WEAK-COUPLING CONDUCTANCE AND BIAS-INDUCED DECOHERENCE OF A KONDO DOT

Model and conventions

A quantum dot carries a spin 1/2 and sits between two leads, α = L, R. Each lead is a Fermi gas with a constant density of states ρ per spin, in a band from −D₀ to D₀. The leads stay in equilibrium at temperature T, with chemical potentials that differ by μ_L − μ_R = eV. Their occupations are f_α(ε) = f(ε − μ_α), where f(ε) = 1/[exp(ε/kT) + 1].

Here e > 0 is the elementary charge, k is Boltzmann's constant and V ≥ 0. The current I is e times the net number of electrons passing from L to R per unit time. There is no magnetic field and no potential scattering. The charge excitations of the dot lie above D₀, while kT, eV and all photon energies lie far below D₀. The Hamiltonian is

H = Σ ε_p c†_αpσ c_αpσ + (1/ρ) Σ g_αα′ (S·τ_σσ′) c†_αpσ c_α′p′σ′.   (1)

The sums run over all lead indices α, orbital states p and spin projections σ. The dot spin S and the electron spin τ are dimensionless, each equal to half the vector of Pauli matrices. We write X = S·τ.

The dot has a single orbital, which couples to one combination of the two leads with real coefficients v_L and v_R. The dimensionless exchange couplings are then

g_αα′ = g v_α v_α′,   v_L² + v_R² = 1.   (2)

The bare value of g is g₀, with 0 < g₀ ≪ 1 (antiferromagnetic exchange). Put w_α = v_α², label the leads so that w_L ≥ w_R > 0, and define

η = 4 w_L w_R,   G₀ = (2e²/h) η.   (3)

Equal couplings give η = 1, and "comparable couplings" means that η is of order one.

Two approximations define the calculation. Transition rates are taken from Fermi's golden rule. The couplings in those rates are taken to leading-logarithmic order: all powers of g₀ times a large logarithm are summed, and terms with a further factor g₀ are dropped. A numerical factor inside a logarithm is not fixed at this order.

Problem 1. The cotunnelling current

Find the current and the conductance at a fixed coupling g.

Solution. Write the spin operator as

X = S^z τ^z + (S⁺τ⁻ + S⁻τ⁺)/2.

Fix the initial state of the dot spin and sum the squared matrix elements over the electron spins. The first term leaves the dot spin unchanged. It has magnitude 1/4 for either electron spin and contributes 2 × (1/4)² = 1/8. The second term flips the dot spin. It has magnitude 1/2 for an electron whose spin is opposite to that of the dot and contributes 1/4. The total is 3/8 for either state of the dot.

The two densities of states in the golden rule cancel the factor 1/ρ² from (1). Electrons therefore pass from lead α′ to lead α at the rate

(2π/ħ) (3/8) ∫ dε g_αα′² f_α′(ε) [1 − f_α(ε)].

For a constant coupling the integral depends on Δ = μ_α′ − μ_α. The Fermi function obeys

f(ε − Δ)[1 − f(ε)] = [f(ε − Δ) − f(ε)]/[1 − exp(−Δ/kT)],

and the difference of Fermi functions integrates to Δ. The available phase space is thus

F(Δ) = ∫ dε f(ε − Δ)[1 − f(ε)] = Δ/[1 − exp(−Δ/kT)].   (4)

It satisfies F(0) = kT, F(Δ) − F(−Δ) = Δ and F(Δ) + F(−Δ) = Δ coth(Δ/2kT).

Subtracting the rate for R → L from the rate for L → R, and using ħ = h/2π, gives

I = (2e/h) (3π²/4) ∫ dε g_LR² [f_L(ε) − f_R(ε)].   (5)

For a constant coupling the integral is g_LR² eV. Since g_LR² = ηg²/4, the conductance is

G = G₀ (3π²/16) g².   (6)

Problem 2. The spin relaxation rate

Find the rate Γ at which the mean dot spin decays, and relate it to the current at T = 0.

Solution. Every pair of leads contributes to spin flips, including the pairs α = α′ that carry no current. With the spin-flip weight 1/4 from Problem 1, the flip rate is

W = (2π/ħ) (1/4) Σ_αα′ g_αα′² F(μ_α′ − μ_α).

It is the same in both directions, because the two spin states have equal energy and the leads are unpolarized. The probabilities of the two states obey dP↑/dt = −W P↑ + W P↓ = −dP↓/dt. Their difference, and with it ⟨S^z⟩, decays at the rate Γ = 2W. The Hamiltonian and the state of the leads are invariant under spin rotations, so ⟨S^x⟩ and ⟨S^y⟩ decay at the same rate. Hence Γ is both the relaxation rate and the decoherence rate of the spin. The properties of F give

ħΓ = π [(g_LL² + g_RR²) kT + g_LR² eV coth(eV/2kT)].   (7)

At V = 0 the bracket is g²(w_L + w_R)² kT = g²kT, which gives the Korringa law ħΓ = πg²kT. At T = 0 the terms within one lead vanish, and

ħΓ = π g_LR² eV = (π/4) η g² eV.   (8)

At T = 0, equation (5) reads I/e = (3π/4) g_LR² eV/ħ, so Γ = (4/3) I/e. The factor follows from the weights: a fraction (1/4)/(3/8) = 2/3 of the transmitted electrons flip the spin, and Γ is twice the flip rate.

The rate description presupposes that ħΓ is small compared with the energy range max(kT, eV) of the transitions. Equation (7) meets this premise for g ≪ 1.

Problem 3. The logarithm in second order

Find the second-order correction to the exchange amplitude of an electron with energy ε. Which energies limit its logarithm?

Solution. The electron goes from lead α′ to lead α by way of a state with energy ξ in lead β. If that state is empty, the electron enters it and leaves again. The energy denominator is ε − ξ and the spin factor is

A = Σ_jl S^j S^l τ^j τ^l.

If the state is occupied, its occupant first moves to the final state, and the incoming electron then fills the hole. The denominator is ξ − ε, the interchange of two fermions supplies another minus sign, and the electron spin operators act in the opposite order:

B = Σ_jl S^j S^l τ^l τ^j.

Both spins obey the product rule S^j S^l = δ_jl/4 + (i/2) Σ_m ε_jlm S^m, where ε_jlm is the Levi-Civita symbol. It gives

A = 3/16 − X/2,   B = 3/16 + X/2.

The amplitude, multiplied by ρ, is

g_αα′ X + Σ_β g_αβ g_βα′ ∫ dξ [(1 − f_β(ξ)) A + f_β(ξ) B]/(ε − ξ).   (9)

We take the principal value, since the contribution of the pole carries no logarithm. Because |ε| ≪ D₀, we also take the range of integration to be symmetric about ε.

The numerator equals 3/16 + [f_β(ξ) − 1/2] X. Its constant parts integrate to zero. Pairing the states ξ = ε − y and ξ = ε + y turns the rest into a correction Σ_β g_αβ g_βα′ K_β to the coupling g_αα′, with

K_β = ∫ from 0 to D₀ of dy [f_β(ε − y) − f_β(ε + y)]/y.   (10)

At T = 0 the bracket is 1 for y > |ε − μ_β| and 0 otherwise, so K_β = ln(D₀/|ε − μ_β|). At ε = μ_β and T > 0 the bracket is tanh(y/2kT). For D₀ ≫ kT the integral is then ln[2 exp(γ) D₀/(πkT)], where γ is Euler's constant. To logarithmic accuracy the two cases combine into

K_β = ln(D₀/E_β),   E_β = max(|ε − μ_β|, kT).

Each Fermi edge thus produces its own logarithm, limited by its distance from ε or by its thermal width.

Problem 4. The running coupling and the conductance

Sum the leading logarithms and find the conductance for max(kT, eV) ≫ kT_K, where T_K is the Kondo temperature.

Solution. Lower the upper limit in (10) step by step from D₀ to D, and absorb each removed shell into the couplings. A shell of width δD contributes δD/D to K_β if D > E_β and nothing otherwise. With the step function Θ, the scaling equation at energy ε is

dg_αα′/d ln D = −Σ_β g_αβ g_βα′ Θ(D − E_β).   (11)

Insert the form (2). The right side becomes −g² v_α v_α′ Σ_β w_β Θ(D − E_β), so the flow preserves that form, and

d(1/g)/d ln D = Σ_β w_β Θ(D − E_β).

Integrate until D lies below both E_β. The result is 1/g = 1/g₀ − Σ_β w_β ln(D₀/E_β). Define the Kondo temperature by kT_K = D₀ exp(−1/g₀) and use w_L + w_R = 1:

1/g(ε) = w_L ln(E_L/kT_K) + w_R ln(E_R/kT_K).   (12)

This coupling is to be inserted in (5). For eV ≪ kT, the factor f_L − f_R selects energies within about kT of the Fermi level. Both E_β are then of order kT, and g = 1/ln(T/T_K).

For kT ≪ eV, the factor selects the window μ_R < ε < μ_L. Put ε = μ_R + u eV with 0 < u < 1, and define

Λ = ln(eV/kT_K).

Equation (12) becomes

1/g = Λ + w_L ln(1 − u) + w_R ln u.

In the bulk of the window the last two terms are of order one, so g = 1/Λ at leading order for Λ ≫ 1. The current is then proportional to V/Λ². Its derivative with respect to V is (1 − 2/Λ)/Λ², so I/V and dI/dV have the same leading term. Equation (6) gives, for both regimes,

G = G₀ (3π²/16)/ln²[max(kT, eV)/kT_K].   (13)

For kT ≪ eV this step presupposes that the ends of the window, u → 0 and u → 1, do not alter the integral at leading order. Problems 5 and 6 examine that premise.

Problem 5. The logarithms that the bias leaves

Take T = 0 and eV ≫ kT_K. Show that the bias by itself does not keep (12) finite at the Fermi edges.

Solution. Let ε approach μ_L. The distance E_R tends to eV, so the logarithm of the right lead is cut off by the bias. The distance E_L tends to zero. For D < eV the term β = L therefore continues to drive the flow (11), and

1/g = w_L ln(E_L/kT_K) + w_R Λ = Λ − w_L ln(eV/E_L).   (14)

The right side vanishes when E_L reaches

E* = kT_K (kT_K/eV)^(w_R/w_L).   (15)

For equal couplings E* = (kT_K)²/eV. The same argument at μ_R gives (15) with the weights interchanged, which is an equal or lower energy.

The bias thus lowers the scale of the divergence from kT_K to E*, but E* remains positive. With (12) as it stands, the integral (5) would run through a pole of the coupling. The weak-coupling result needs a further cutoff that lies well above E*.

Problem 6. Decoherence as the cutoff

Include the spin relaxation of Problem 2 in the intermediate state. Find the largest coupling that remains at T = 0, and the condition under which it is small.

Solution. The denominator in (10) arises from the time t between the two exchange events: 1/y is the real part of −(i/ħ) ∫ dt exp(iyt/ħ), taken over t > 0. We adopt the premise that during this time the spin relaxes according to the Markovian rate equation of Problem 2. By the quantum regression theorem, the product S^j(t) S^l(0) then acquires the factor exp(−Γt).

The time integral becomes 1/(y + iħΓ), so 1/y in (10) is replaced by y/[y² + (ħΓ)²]. At T = 0 and for D₀ ≫ ħΓ this gives

K_β = ln{D₀/√[(ε − μ_β)² + (ħΓ)²]}.   (16)

To logarithmic accuracy, (11) and (12) therefore hold with

E_β = max(|ε − μ_β|, kT, ħΓ).

In equilibrium ħΓ = πg²kT lies below kT at weak coupling, and nothing changes. At T = 0 and finite bias, Γ supplies the missing cutoff. The spin flips come from the same energy window as the current, so we insert the bulk value g = 1/Λ in (8). With x = eV/kT_K,

ħΓ = (π/4) η eV/Λ²,   ħΓ/kT_K = (π/4) η x/ln²x.   (17)

At fixed η, the ratio ħΓ/kT_K grows without bound as x increases, while ħΓ/eV = πη/(4Λ²) tends to zero. For comparable couplings and large x the scales are ordered as

E* < kT_K ≪ ħΓ ≪ eV.

The flow at the Fermi edges stops before it reaches E*.

To find the largest coupling, note that 1/g(ε) is a concave function between the two points that lie ħΓ inside the edges, and that it increases outward from those points. Its minimum is at one of them, and because w_L ≥ w_R it is the one next to μ_L. For ħΓ ≪ eV we may set E_L = ħΓ in (14):

1/g_max = Λ − w_L ln[4Λ²/(πη)].   (18)

The remaining logarithm has become ln(eV/ħΓ), which grows like 2 ln Λ. Since (ln Λ)/Λ tends to zero, Λ g_max tends to 1 at large bias.

Inside the window both E_β are at most eV, so 1/Λ ≤ g(ε) ≤ g_max. The window average of g² lies between 1/Λ² and g_max², and these bounds have the same leading term. This proves the premise used in Problem 4, and it justifies the bulk value of g in (17).

For equal couplings, equations (13), (17) and (18) give:

eV/kT_K | G/G₀ | ħΓ/kT_K | 1/Λ | g_max
100 | 0.0873 | 3.70 | 0.217 | 0.338
1000 | 0.0388 | 16.5 | 0.145 | 0.206
10000 | 0.0218 | 92.6 | 0.109 | 0.146

For the last row, numerical integration of (12) with the cutoff gives a window average of g² equal to 1.26/Λ². It lies between the bounds 1/Λ² and 1.80/Λ².

The condition on η is needed because Γ is proportional to η. For η = 0.01 and eV/kT_K = 1000, equation (17) gives ħΓ/kT_K = 0.165, and the right side of (18) is −1.78. The negative value means that the flow diverges before it reaches ħΓ. At that bias the more strongly coupled lead still drives the dot out of the weak-coupling regime.

Problem 7. Current and spin flips in a microwave field

Let a microwave field add V_ac cos ωt to the bias. Take as premises that the field shifts the levels of each lead rigidly, leaves their occupations unchanged and does not modulate the bare couplings. Find the time-averaged current and the relaxation rate at fixed g.

Solution. A gauge transformation removes the oscillating shift from the leads and puts it into the phase of the couplings between them. The couplings g_LL and g_RR are unchanged. The coupling g_LR is multiplied by exp(ia sin ωt), and g_RL by the complex conjugate, where

a = eV_ac/ħω.

The Jacobi–Anger expansion in Bessel functions reads

exp(ia sin ωt) = Σ_n J_n(a) exp(inωt),

with n running over all integers. In the golden rule each harmonic acts separately. It has the weight J_n² and changes the electron's energy by n photons, so that eV is replaced by eV + nħω. The weights are even in n and obey Σ_n J_n² = 1. Equation (5) becomes

I = (2e/h) (3π²/4) g_LR² Σ_n J_n² (eV + nħω) = (2e²/h) (3π²/4) g_LR² V.   (19)

At fixed coupling the field leaves the dc current unchanged, because the terms nħω cancel in pairs. In the spin-flip rate the two directions of transfer add. With Δ_n = eV + nħω, equation (7) becomes

ħΓ = π [(g_LL² + g_RR²) kT + g_LR² Σ_n J_n² Δ_n coth(Δ_n/2kT)].   (20)

For V → 0 and kT ≪ ħω, the terms with n ≠ 0 contribute π g_LR² ħω M(a), where M(a) = Σ_n |n| J_n².

To evaluate M, use the recurrences 2nJ_n = a(J_(n−1) + J_(n+1)) and 2 dJ_n/da = J_(n−1) − J_(n+1). They give

d(2nJ_n²)/da = a (J_(n−1)² − J_(n+1)²).

The sum over n ≥ 1 telescopes to dM/da = a(J₀² + J₁²). The solution with M(0) = 0 is

M(a) = a² (J₀² + J₁²) − a J₀ J₁,   (21)

as differentiation with dJ₀/da = −J₁ and d(aJ₁)/da = aJ₀ confirms. For a ≪ 1 it reduces to M = a²/2. The field therefore relaxes the spin even at T = 0 and with no dc current.

Problem 8. Weak coupling under irradiation

Take ħω ≫ kT_K, ħω ≫ kT and V → 0, with a at most of order one. Find the relaxation rate, the largest coupling at the Fermi level and the linear dc conductance.

Solution. A virtual process at the scale D lasts a time of order ħ/D. For D ≫ ħω the phase a sin ωt is constant during that time and can be absorbed into the operators of the left lead. The flow is then the equilibrium flow, and at D = ħω it has reached

g = 1/Λ_ω,   Λ_ω = ln(ħω/kT_K).

The photon-assisted transitions fill windows of width |n|ħω. In the bulk of these windows the distance to the Fermi edges is of order ħω. As in Problem 4, their leading-order coupling is 1/Λ_ω. The photon-induced part of (20) is therefore

ħΓ_ω = (π/4) η M(a) ħω/Λ_ω².   (22)

This is (17) with the energy eV replaced by M(a)ħω and the logarithm taken at the photon energy.

Now follow an electron at the Fermi level to D < ħω. An intermediate state reached through a harmonic n ≠ 0 has its Fermi edge at the distance |n|ħω, so the step function in (11) removes it. The harmonic n = 0 remains. It defines a real symmetric matrix m of elastic couplings, whose starting values at D = ħω are

m_LL = w_L/Λ_ω,   m_RR = w_R/Λ_ω,   m_LR = v_L v_R J₀(a)/Λ_ω.

The trace is 1/Λ_ω and the determinant is η(1 − J₀²)/(4Λ_ω²). The eigenvalues are thus λ₊/Λ_ω and λ₋/Λ_ω, with

λ± = [1 ± √(1 − η(1 − J₀²))]/2.   (23)

With ℓ = ln(ħω/D), equation (11) says that the derivative of the running matrix with respect to ℓ equals its square. The solution that starts from m is m(1 − ℓm)⁻¹.

The flow stops at E_c = max(kT, ħΓ_ω). The thermal terms of (20) are of order g²kT and do not change this cutoff at weak coupling. From here on ℓ = ln(ħω/E_c). The final eigenvalues are

g± = λ± Z±/Λ_ω,   Z± = 1/(1 − λ± ℓ/Λ_ω).   (24)

Since λ₊ ≤ 1, the larger one obeys

1/g₊ = Λ_ω/λ₊ − ℓ ≥ ln(E_c/kT_K).

The condition ħΓ_ω ≫ kT_K is therefore sufficient for weak coupling, even at T = 0. For a ≪ 1, equation (22) gives ħΓ_ω = (π/8) η (eV_ac)²/(ħω Λ_ω²). This equals kT_K at the amplitude V₁ given by

eV₁ = Λ_ω √[8 ħω kT_K/(πη)].   (25)

For the conductance we need the off-diagonal element of the running matrix. For a 2 × 2 matrix,

m(1 − ℓm)⁻¹ = (m − ℓ det m)/det(1 − ℓm),

where ℓ det m multiplies the unit matrix. The off-diagonal element is therefore m_LR Z₊Z₋. Use it for the term n = 0 in (19). The other terms have the total weight 1 − J₀², and we keep them at leading order, with g = 1/Λ_ω. The result is

G = G₀ (3π²/16) [1 − J₀² + J₀² (Z₊Z₋)²]/Λ_ω².   (26)

It rests on the premises of Problem 7, on kT ≪ ħω ≪ D₀ and on g₊ ≪ 1.

Two limits follow. For a weak drive, with a ≪ 1 and a²ℓ ≪ 1, we have J₀ → 1, λ₊ → 1 and λ₋ → 0. Then Z₋ → 1 and Z₊/Λ_ω → 1/ln(E_c/kT_K), so that

G = G₀ (3π²/16)/ln²[max(kT, ħΓ_ω)/kT_K].   (27)

Without the field this is (13). When ħΓ_ω exceeds kT, the decoherence rate takes the place of the temperature.

At a zero of J₀ the elastic coupling between the leads vanishes, and (26) becomes

G = G₀ (3π²/16)/ln²(ħω/kT_K).   (28)

This is (13) with the photon energy in place of eV. In this case λ₊ = w_L, and Z₊ has the same form as the edge enhancement Λ g_max in (18).

Problem 9. A microwave-irradiated dot

Consider a model dot in the channel of a semiconductor transistor. Its assumed parameters are T_K = 1 mK, D₀ = 10 meV and equal couplings, η = 1. It is held at T = 20 mK and irradiated at the frequency ω/2π = 100 GHz. Find the amplitude V₁. Then find the relaxation rate, the largest coupling and the linear conductance for drives from a = 0 up to the first zero of J₀.

Solution. All the following values belong to the model. The bare coupling is g₀ = 1/ln(D₀/kT_K) = 0.0858. The photon energy is ħω = 0.414 meV, which is 4800 times kT_K and 240 times kT. The band edge lies at 24.2 photon energies. The scales are thus ordered as Problem 8 requires, and Λ_ω = 8.48.

Equation (25) gives V₁ = 0.0807 mV. This corresponds to a = 0.195, where the form M = a²/2 agrees with (21) to within one percent. The first zero of J₀ lies at a = 2.405. Equations (21) to (24) and (26) give:

a | V_ac (mV) | ħΓ_ω/k (mK) | g₊ | G/G₀
0 | 0 | 0 | 0.334 | 0.206
0.5 | 0.207 | 6.36 | 0.306 | 0.173
1 | 0.414 | 23.2 | 0.234 | 0.0995
2 | 0.827 | 66.8 | 0.104 | 0.0286
2.405 | 0.995 | 81.8 | 0.0776 | 0.0258

Both g₊ and G decrease from each row to the next. At a = 0.5 the rate ħΓ_ω already exceeds kT_K but is still below kT, so the temperature sets the cutoff. The conductance falls there because the field moves weight from the elastic channel into photon-assisted transitions, whose coupling stops growing at ħω.

In the last three rows ħΓ_ω exceeds kT, and the photon-induced spin flips set the cutoff. Temperature then drops out of (24) and (26), so these rows keep their values when the dot is cooled further, even below T_K.

At what drive does the conductance stop depending on temperature? The figure shows G/G₀ from (26) against a at T = 10, 20 and 40 mK, with T_K = 1 mK, η = 1 and ω/2π = 100 GHz held fixed. Each curve has a kink where ħΓ_ω reaches kT, at a larger drive for a warmer dot, and from there on it follows a common curve, set by decoherence, that falls to the value (28) at the first zero of J₀.

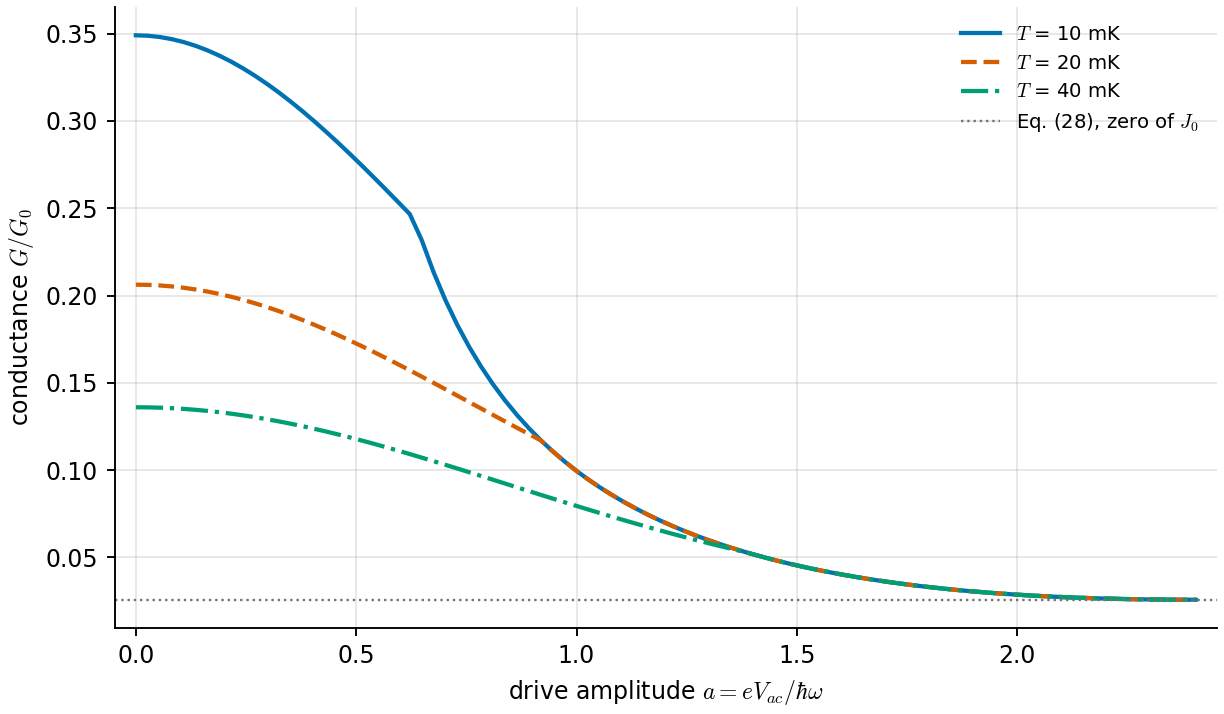

In the last row the spin relaxes in a time 1/Γ_ω = 0.0934 ns, and ħΓ_ω is 81.8 times kT_K. The flow at the Fermi level ends at g₊ = 0.0776, so the dot stays at weak coupling. Its conductance, given by (28), is 0.0258 G₀. This is lower than the value without the field by a factor of 8.01, and it equals the leading-order conductance (13) of the same dot under a dc bias of ħω/e = 0.414 mV.